Damping and beating from flux nonuniformity in the beam footprint

Result

Let the growth rate vary linearly along a uniformly illuminated footprint, with full fractional spread s. If the detector adds intensities from different places, the first harmonic of the diffraction oscillation after N mean layers is multiplied by

D(N) = sin(πNs)/(πNs), with D(0) = 1.

The oscillation amplitude is multiplied by |D|. The sign of D carries the phase: where D is negative, the oscillation is inverted. The first zero lies at N = 1/s, even though every point of the surface grows layer by layer without any loss of order.

For SrTiO₃ growth on a 10 mm crystal with a spread of 4 percent, the first zero comes after 25 layers.

Setup and conventions

Let x run along the footprint from −L/2 to L/2, and write u = x/L, so that u runs from −1/2 to 1/2. The footprint covers the full crystal length L. The local growth rate is

g(u) = g₀(1 + su).

Here g₀ is the rate at the centre, which equals the mean rate because the profile is linear. The spread s is the difference between the rates at the two ends, divided by g₀. The profile keeps its shape during growth, and deposited material stays at its own u. After time t the mean deposit is N = g₀t layers, and the local deposit is

n(u) = N(1 + su).

One layer means one SrTiO₃ unit cell of height a, and one oscillation period corresponds to one layer.

Perfect layer-by-layer growth means that each layer is completed before the next one starts. The local intensity is then a periodic function of n with period 1. Its first harmonic is

I₁(u) = A cos(2πn(u) + φ),

where A and φ are the same at every u and do not change with N.

A concrete case is the two-level kinematic model at the out-of-phase condition. Let θ be the filled fraction of the top layer. The filled and unfilled areas scatter with opposite signs, so the normalised intensity is (θ − (1 − θ))² = (1 − 2θ)². Its first harmonic has A = 4/π² and φ = 0. This A has no decay with N, so any damping of the averaged first harmonic comes from the averaging.

Write α = 2πN + φ for the phase at the centre. The task is to average I₁(u) = A cos(α + 2πNsu) over u with equal weights.

Derivation 1: integrate over the footprint

Uniform illumination and addition of intensities give the detected first harmonic as

⟨I₁⟩ = A ∫ cos(α + 2πNsu) du, from u = −1/2 to u = 1/2.

For N > 0 and s > 0, an antiderivative of the cosine is sin(α + 2πNsu)/(2πNs). Inserting the limits gives

⟨I₁⟩ = A [sin(α + πNs) − sin(α − πNs)]/(2πNs).

The difference of the two sines is 2 cos α sin(πNs). Therefore

⟨I₁⟩ = A cos(2πN + φ) · sin(πNs)/(πNs).

The first factor is the oscillation at the centre of the footprint. The second is D(N). For 0 < Ns < 1 the sine is positive, so D has no zero there. At Ns = 1 the sine vanishes, which puts the first zero at N = 1/s.

Derivation 2: pair points and halve the footprint

This route evaluates no integral. It builds D from beats between pairs of points.

Let M(w) be the average of I₁ over the centred segment −w/2 ≤ u ≤ w/2. The wanted average is M(1).

Step 1: pair the points. Match each u in the left half of the segment with u + w/2 in the right half. Their phases differ by 2πNs · w/2 = πNsw. The identity

(cos p + cos r)/2 = cos((p − r)/2) cos((p + r)/2)

turns the mean of the pair into

A cos(πNsw/2) cos(α + 2πNs(u + w/4)).

The first cosine is the same for every pair, because the rate profile is linear.

Step 2: recentre. As u runs through the left half, from −w/2 to 0, the midpoint u + w/4 runs from −w/4 to w/4. The second cosine is therefore the local signal averaged over a centred segment of width w/2. Hence

M(w) = cos(πNsw/2) M(w/2).

Step 3: repeat. Start at w = 1 and put q = πNs. After m halvings,

M(1) = cos(q/2) cos(q/4) … cos(q/2ᵐ) · M(1/2ᵐ).

Step 4: evaluate the product. Applying sin y = 2 sin(y/2) cos(y/2) m times, starting from y = q, gives

sin q = 2ᵐ sin(q/2ᵐ) · cos(q/2) cos(q/4) … cos(q/2ᵐ).

Step 5: take the limit. As m grows without bound, 2ᵐ sin(q/2ᵐ) tends to q, so the product of cosines tends to sin q/q. The remaining segment shrinks to the centre, and by continuity M(1/2ᵐ) tends to A cos α. Thus

M(1) = A cos(2πN + φ) · sin(πNs)/(πNs),

in agreement with the first derivation.

The zero at N = 1/s comes from the first pairing. Points half a footprint apart then differ by Ns/2 = 1/2 layer. Their first harmonics are opposite, and every pair cancels.

Numbers for the SrTiO₃ crystal

At the first zero the two ends of the crystal have received 24.5 and 25.5 layers. The footprint then contains every phase of one complete layer cycle with equal weight. With a = 3.905 Å (compiled value, Yubo Zhang 2017) taken as the layer height, the mean film thickness at this point is a/s = 9.76 nm.

Values of the signed factor:

N = 10: D = 0.757
N = 20: D = 0.234
N = 25: D = 0
N = 30: D = −0.156
N = 40: D = −0.189

Between N = 1/s and N = 2/s the factor is negative. The first harmonic returns with its maxima and minima exchanged relative to the oscillation at the centre. Setting the derivative of sin q/q to zero gives tan q = q. The root between π and 2π puts the strongest point of this first revival at N = 35.8, where |D| = 0.217. This loss and return of amplitude is the beating.

Two consequences to use

A shorter footprint moves the zero. If the beam uniformly illuminates a centred length ℓ of the crystal, the spread inside the footprint is sℓ/L, and the first zero moves to N = L/(sℓ). For ℓ = 5 mm this is 50 layers.

Two end points do not represent the footprint. Averaging the two ends alone gives the factor cos(πNs), whose first zero is at N = 1/(2s). This is half the value for the uniformly illuminated line, because the points between the ends have intermediate phases.

Derivation 1, the integration over the footprint, gives the signed factor plotted here against N for a crystal of 10 mm with a spread of 4 percent, uniformly illuminated over its full length or over a centred ℓ = 5 mm; the factor for the two ends alone is added for comparison. The two ends reach their first zero earliest, the full footprint follows at N = 1/s, and the shorter footprint comes last. Beyond its first zero the full footprint shows only a weak inverted revival, whereas the two ends alone return to full magnitude.

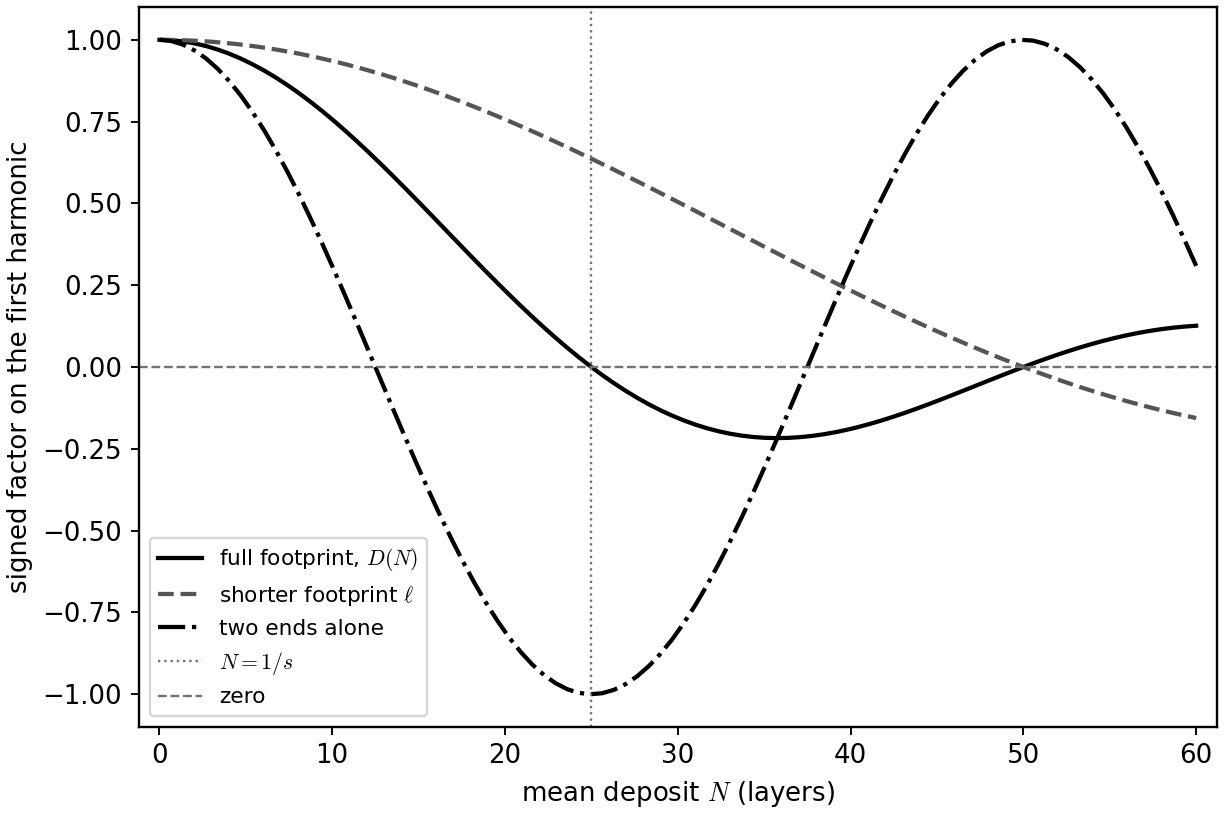

Higher harmonics

The k-th harmonic of the local signal has phase 2πkn plus a constant. Replacing N by kN in the averaging factor gives

Dₖ(N) = sin(πkNs)/(πkNs).

Its first zero is at N = 1/(ks), earlier than that of the first harmonic when k > 1. At N = 1/s all harmonics vanish together, and the detected intensity equals the mean of the local signal over one period. In the two-level model this mean is 1/3.

What each route assumes

Both routes use the premises of the setup:
• the local deposit follows a linear rate profile of constant shape;
• the local signal depends on the local deposit alone and repeats with every layer;
• A and φ are the same along the footprint;
• intensities, not wave amplitudes, are added from different u.

Derivation 1 uses uniform illumination as a constant weight in the integral. For another normalised weight W(u), its starting point becomes A ∫ W(u) cos(α + 2πNsu) du. The linear profile makes the phase linear in u, which gives the elementary antiderivative.

Derivation 2 uses uniform illumination as equal weight for the two members of each pair, at every halving. It uses the linear profile to give all pairs of one halving the same phase difference, and continuity of the local signal to close the limit.

The zero at N = 1/s needs less than the full formula. The first pairing suffices, and it requires W(u) = W(u + 1/2) for u in the left half. An illumination that repeats in the two halves of the footprint therefore keeps a zero of the first harmonic at N = 1/s, even if it is not uniform within each half.